Harmonic intensities and central-cone flux of a planar undulator

1. Conventions and the result

I use SI units. The electron has charge −e, mass m, velocity cβ and energy γmc², and α = e²/(4πε₀ħc). The coordinates are X, Y, Z, with Z along the undulator axis. In the orbit plane Y = 0 the magnetic field is B_Y = B₀ cos(k_u Z) for 0 < Z < L and zero elsewhere. Here k_u = 2π/λ_u and L = Nλ_u, with N a whole number of periods.

The electron enters along the axis. I treat its orbit as classical and prescribed, with constant γ, and I observe its radiation far away in free space. The Lorentz force gives dβ_X/dZ = eB_Y/(γmc), so with φ = k_u Z,

β_X = (K/γ) sin φ,  K = eB₀/(mck_u).  (1)

I keep the leading order in 1/γ at fixed K, fixed harmonic number n and fixed γθ, where θ is the angle of observation from the axis. My abbreviations are

D = 1 + K²/2,  ξ = K²/(4D),  x = nξ = nK²/(4 + 2K²),  ω₁ = 2γ²ck_u/D,

and, for odd n, with J the Bessel function of the first kind,

C_n = J_((n−1)/2)(x) − J_((n+1)/2)(x),
F_n = n²K²C_n²/D²,
Q_n = (1 + K²/2)F_n/n = nK²C_n²/D.  (2)

The beam carries a current I. All electrons follow the same orbit and arrive at independent random times, so I multiply the photon number from one electron by I/e. The flux Φ is the photon rate per unit relative bandwidth, summed over polarisations and multiplied by a nominal bandwidth Δω/ω.

The first result is the angular flux density on axis at ω = nω₁:

dΦ/dΩ = αN²γ² (Δω/ω)(I/e) F_n for odd n, and zero for even n.  (3)

For the second I introduce a scaled detuning v and a scaled squared angle w:

δ = ω/(nω₁) − 1,  v = πnNδ,  w = πnNγ²θ²/D.

By the central cone I mean the disc w ≤ W, taking first N → ∞ at fixed v and W, and then W → ∞. Its flux for odd n, to leading order in N, is

Φ_cone = παN (Δω/ω)(I/e) Q_n S(v),
S(v) = 1/2 − [Si(2v) − (sin²v)/v]/π,  (4)

where Si is the sine integral. At the axial resonance S(0) = 1/2. Below the resonance S rises towards 1, and I call the limiting flux παN(Δω/ω)(I/e)Q_n the plateau.

2. First route: the radiation integral in the laboratory

I start from the Liénard–Wiechert spectrum of a point charge. Let s be the unit vector towards the observer, r the electron's position, and τ = t − s·r/c the arrival time up to a constant. The energy per unit solid angle and per unit positive angular frequency is e²|M|²/(16π³ε₀c), where

M = ∫ (dV/dt) exp(iωτ) dt,  V = s × (s × β)/(1 − s·β).

Dividing by ħω, I get the number of photons per electron, per unit solid angle and per unit relative bandwidth:

P = α|M|²/(4π²).  (5)

The integrand vanishes outside the magnet, where β is constant.

Arrival time. From β_X² + β_Z² = 1 − 1/γ² and (1),

1/β_Z = 1 + (1 + K² sin²φ)/(2γ²).

On axis, therefore, dτ/dZ = (1 + K² sin²φ)/(2γ²c). Since 1 + K² sin²φ = D − (K²/2) cos 2φ, integration gives

ω₁τ = φ − ξ sin 2φ.  (6)

Over one period X returns to its starting value and Z advances by λ_u. At a small angle θ the arrival time thus advances by

T = (λ_u/c)[1 + D/(2γ²) − cos θ] = (2π/ω₁)(1 + γ²θ²/D).

Sum over periods. Each period contributes the same amplitude M₁, multiplied by exp(iωT) relative to the one before. The geometric sum gives

|M|² = |M₁|² G,  G = sin²(NωT/2)/sin²(ωT/2).  (7)

On axis at ω = nω₁ the phase ωT equals 2πn, and G = N².

One period. On axis V has the single component V_X = −β_X/(1 − β_Z), which vanishes at both ends of a period. I integrate by parts and use dτ = (1 − β_Z)dt and, to leading order, dt = dφ/(ck_u):

M₁ = iω ∫ β_X exp(iωτ) dt
  = (2iγnK/D) ∫₀^(2π) sin φ exp(inφ − ix sin 2φ) dφ.

The Jacobi–Anger expansion reads exp(−ix sin 2φ) = Σ_l J_l(x) exp(−2ilφ), with l running over all integers. I also write sin φ = [exp(iφ) − exp(−iφ)]/(2i). The integral then selects 2l = n + 1 from the first exponential and 2l = n − 1 from the second. For even n neither condition has an integer solution, and M₁ = 0. For odd n,

∫₀^(2π) sin φ exp(inφ − ix sin 2φ) dφ = (π/i)[J_((n+1)/2)(x) − J_((n−1)/2)(x)] = iπC_n.

Hence

M₁ = −2πγnKC_n/D,  |M₁|² = 4π²γ²F_n.  (8)

Equations (5), (7) and (8) give P = αN²γ²F_n. Multiplication by (Δω/ω)(I/e) yields (3).

The cone. In the scaled variables the phase in (7) is

NωT/2 = πnN + v + w + vw/(πnN).

As N → ∞ at fixed v and w, G/N² tends to (sin²u)/u² with u = v + w. In the same limit δ and γθ tend to zero. The amplitude M₁ is a continuous function of frequency and direction that does not contain N, so it tends to the value (8). Thus

P = αN²γ²F_n (sin²u)/u².  (9)

The element of solid angle is dΩ = π d(θ²) = D dw/(nNγ²), and the integral over the disc is

∫ P dΩ = αNQ_n ∫_v^(v+W) (sin²u)/u² du.

For v + W > 0 the part of the integral beyond the upper limit is at most 1/(v + W), so I can let W → ∞. An antiderivative of (sin²u)/u² is Si(2u) − (sin²u)/u, which vanishes at u = 0 and tends to π/2 at infinity. The integral from v to infinity is therefore πS(v), and multiplication by (Δω/ω)(I/e) yields (4).

3. Second route: counting photons in the moving frame

Here I go to the frame in which the electron has no mean drift, find the waveform it radiates, count the photons in each harmonic and transform the count to the laboratory. I start again from (1). Starred quantities belong to the moving frame.

The frame. Let U = γ(1, β) be the dimensionless four-velocity and U_± = U_0 ± U_Z. Its normalisation is U_+U_− = 1 + U_X², and U_X = K sin φ is unchanged by a boost along Z. In the laboratory U_+ = 2γ to leading order. A boost with Lorentz factor Γ ≫ 1 divides U_+ by 2Γ, so

U_+* = γ/Γ,  U_−* = (Γ/γ)(1 + K² sin²φ).

The phase φ advances uniformly in the proper time σ, with dφ/dσ = γck_u to leading order. The drift vanishes when U_+* and U_−* have the same average over φ. This fixes

Γ = γ/√D.

In this frame the orbit is closed. For a distant observer in the forward direction the arrival time is τ* = t* − Z*/c, and dτ*/dσ = U_−*. Integrating this equation and dX/dσ = cU_X, with X measured from the centre of the orbit, I find

ψ ≡ ντ* = φ − ξ sin 2φ,  X = −b cos φ,  (10)

where ν = Γck_u is the angular frequency of the orbit and b = K/(γk_u). These constants satisfy bν/c = K/√D.

The waveform. At a large distance R in the forward direction the transverse Liénard–Wiechert potential is

A_X* = −[e/(4πε₀c²R)] (dX/dt*)/(1 − β_Z*) = −[e/(4πε₀c²R)] dX/dτ*.

The radiation field is minus its time derivative:

E_X* = [e/(4πε₀c²R)] d²X/dτ*².  (11)

I therefore need cos φ as a function of ψ. Since 2ξ = K²/(2 + K²) < 1, the derivative dψ/dφ = 1 − 2ξ cos 2φ is positive, and (10) has a unique inverse. That inverse is odd in ψ, and φ increases by π when ψ does. So cos φ is even in ψ and changes sign after half a period, which forces

cos φ = Σ a_n cos nψ, summed over odd n.

The even harmonics are absent from the forward field.

The coefficients. I apply Lagrange's inversion theorem to φ = ψ + ξ sin 2φ. For small enough ξ it gives, uniformly in real ψ,

cos φ = cos ψ − Σ_(k≥1) (ξ^k/k!) (d/dψ)^(k−1) [sin ψ (sin 2ψ)^k].

By the binomial theorem,

sin ψ (sin 2ψ)^k = (2i)^(−k−1) [exp(iψ) − exp(−iψ)] Σ_j (−1)^j [k!/(j!(k − j)!)] exp[2i(k − 2j)ψ],

with j from 0 to k. I put n = 2p + 1 and collect the coefficient of exp(inψ), which is a_n/2. The factor exp(iψ) contributes when k = p + 2j. The factor exp(−iψ) contributes, with the opposite sign, when k = p + 1 + 2j. Each derivative brings a factor in, so the common factor at order k is

−ξ^k (in)^(k−1) (2i)^(−k−1) = (x/2)^k/(2n).

The leading term cos ψ fits the same pattern with k = 0. Summing over j ≥ 0,

n a_n = Σ_j (−1)^j (x/2)^(p+2j)/[j!(p + j)!] − Σ_j (−1)^j (x/2)^(p+1+2j)/[j!(p + 1 + j)!].

These are the power series of J_p(x) and J_(p+1)(x), so

a_n = C_n/n.  (12)

Both sides of (12) are analytic in ξ on the interval |ξ| < 1/2, the left side because dψ/dφ does not vanish there. By the identity theorem (12) extends from small ξ to that whole interval, and so to every finite K.

The count. The mean power per unit solid angle is ε₀cR² times the mean square of (11). Harmonic n carries

e²(nν)⁴b²a_n²/(32π²ε₀c³) = αħ(nν)⁴b²a_n²/(8πc²).

The emission lasts 2πN/ν and each photon has energy ħnν. The number of photons per unit solid angle in the forward direction is then

dN_ph/dΩ* = αNn³a_n²(bν/c)²/4 = αNQ_n/4.  (13)

Back to the laboratory. Photon number is Lorentz invariant. For Γ ≫ 1, a line emitted at the angle θ* has its laboratory centre at

ω_c = Γnν(1 + cos θ*) = nω₁(1 + cos θ*)/2,

since 2Γν = ω₁. The cap of half-angle θ* subtends Ω* = 2π(1 − cos θ*). The relative offset of the line centre is therefore

δ_c = ω_c/(nω₁) − 1 = −Ω*/(4π).

Equal solid angles in the moving frame map onto equal frequency intervals in the laboratory. No line centre lies above nω₁, and just below that edge their density is

dN_ph/d|δ_c| = 4π dN_ph/dΩ* = παNQ_n.  (14)

This is the plateau of (4), per electron and per unit relative bandwidth.

Near the axis, aberration gives θ* = 2Γθ, so dΩ* = 4Γ²dΩ and δ_c = −w/(πnN). The whole axial line thus contains

dN_ph/dΩ = Γ²αNQ_n = αNγ²F_n/n  (15)

photons per unit laboratory solid angle.

The line shape. Each harmonic is a train of nN cycles of constant amplitude. The normalised autocorrelation of its envelope is the triangle 1 − ρ, where ρ ≤ 1 is the magnitude of the delay divided by the duration of the train. By the Wiener–Khinchin theorem its distribution over the relative offset η from the line centre is

g(η) = 2nN ∫₀¹ (1 − ρ) cos(2πnNηρ) dρ.  (16)

This function is even, has unit area, and has the central value g(0) = nN.

On axis at ω = nω₁ the other harmonics contribute nothing, because they are orthogonal to harmonic n over N whole periods. Multiplying (15) by g(0) gives αN²γ²F_n, and the factor (Δω/ω)(I/e) turns this into (3).

For the cone I let N → ∞ at fixed v and W. The spectral amplitudes of the other harmonics stay bounded while that of harmonic n grows as N, so a single line remains. The cap Ω* shrinks to the forward direction, where the density of line centres is (14). With W → ∞ the photon number per unit relative bandwidth is this density times

∫_(−∞)^0 g(δ − δ_c) dδ_c = 1/2 − ∫₀^δ g(η) dη
  = 1/2 − (1/π) ∫₀¹ (1 − ρ) sin(2vρ) dρ/ρ.

The last integral equals Si(2v) − (1 − cos 2v)/(2v), which is Si(2v) − (sin²v)/v. The whole expression is S(v), and I recover (4).

4. What each route assumes

Both routes rest on the orbit (1): a sinusoidal field with N identical periods, a constant electron energy and no recoil. Both use classical radiation into free space, a distant observer and the leading order in 1/γ at fixed K and n. Both add the intensities of electrons that share one energy and one direction. Their agreement checks the algebra under these common premises.

The first route takes the spectrum of the complete finite orbit as its starting point. It needs identical periods for the factorisation (7) and the Jacobi–Anger expansion for the amplitude of one period. Its axial result holds for any whole N. Large N enters at (9), where I replace M₁ by its axial resonant value and G by its limiting form.

The second route needs a frame in which the orbit closes, the invariance of photon number, and the Doppler and aberration formulas. It obtains the Bessel functions from Lagrange's theorem and analytic continuation, for which ξ < 1/2 suffices. It reaches the plateau (14) from the forward emission, without a line shape. The factor 1/2 at resonance then follows from the evenness and unit area of g, whereas the peak value nN in (3) uses the constant amplitude of the train. Large N enters when I keep a single harmonic and take the density of line centres as constant across the cone.

5. Values for harmonics 1 to 9

I take K = 1.5, λ_u = 21 mm and an electron energy of 3 GeV. These give γ = 5871, B₀ = 0.765 T, D = 2.125 and ξ = 0.2647. The largest deflection angle is K/γ = 2.55 × 10⁻⁴ rad, and a photon of the ninth harmonic carries a fraction 5.75 × 10⁻⁶ of the electron energy. For n = 2, 4, 6 and 8 the axial intensity at nω₁ is zero. The odd harmonics have:

n | photon energy (keV) | x | F_n | Q_n
1 | 1.92 | 0.265 | 0.361 | 0.767
3 | 5.75 | 0.794 | 0.382 | 0.270
5 | 9.58 | 1.32 | 0.264 | 0.112
7 | 13.4 | 1.85 | 0.159 | 0.0482
9 | 17.2 | 2.38 | 0.0892 | 0.0211

For absolute fluxes I use a model source with an assumed N = 100 periods and an assumed current of 0.5 A. The entries are photons per second, quoted for Δω/ω = 0.001.

n | on axis, per mrad² | cone at v = 0 | plateau
1 | 2.83 × 10¹⁸ | 2.75 × 10¹⁵ | 5.49 × 10¹⁵
3 | 3.00 × 10¹⁸ | 9.68 × 10¹⁴ | 1.94 × 10¹⁵
5 | 2.07 × 10¹⁸ | 4.01 × 10¹⁴ | 8.01 × 10¹⁴
7 | 1.25 × 10¹⁸ | 1.72 × 10¹⁴ | 3.45 × 10¹⁴
9 | 7.00 × 10¹⁷ | 7.53 × 10¹³ | 1.51 × 10¹⁴

Among these harmonics the third is the most intense on axis, while the cone flux falls steadily with n. The two orderings differ because the cone narrows. At v = 0 the ratio of (4) to (3) is the solid angle

πD/(2nNγ²) = πλ_n/L,  λ_n = 2πc/(nω₁).

A uniformly lit disc of this solid angle has the half-angle √(λ_n/L), which for the model is 1.76 × 10⁻⁵ rad at n = 1 and 5.85 × 10⁻⁶ rad at n = 9.

Tuning to δ = −1/(nN), or v = −π, puts a zero of (9) on the axis and its maximum on the ring w = π. There S = 0.951, so the cone carries 1.90 times its flux at resonance although its centre is dark.

The axial density peaks at resonance, where the cone carries only half its plateau flux, and it vanishes at v = −π, where the cone has reached 0.951 of the plateau. I plot against v the cone flux (4) divided by the plateau, and the density (9) at w = 0 divided by its resonant value (3). In the limit of large N both curves are the same for every K and every odd n.

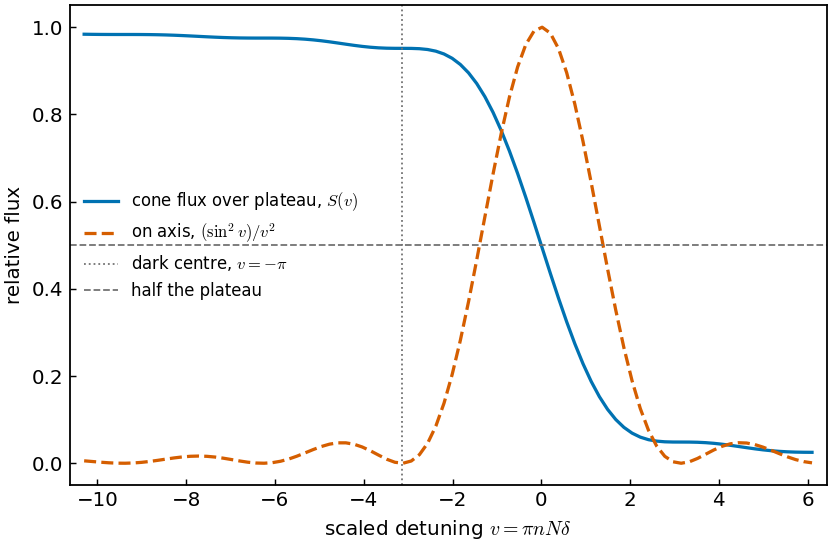

The tabulated fluxes are spectral densities scaled to the nominal bandwidth. For a rectangular passband of full width Δω/ω centred on nω₁, I average over |v| ≤ v_b, with v_b = πnN(Δω/ω)/2. By (9) the axial entry is then multiplied by [Si(2v_b) − (sin²v_b)/v_b]/v_b, which is 0.997 for n = 1 and 0.810 for n = 9. The cone entry at v = 0 is unchanged by this average, because S(v) + S(−v) = 1.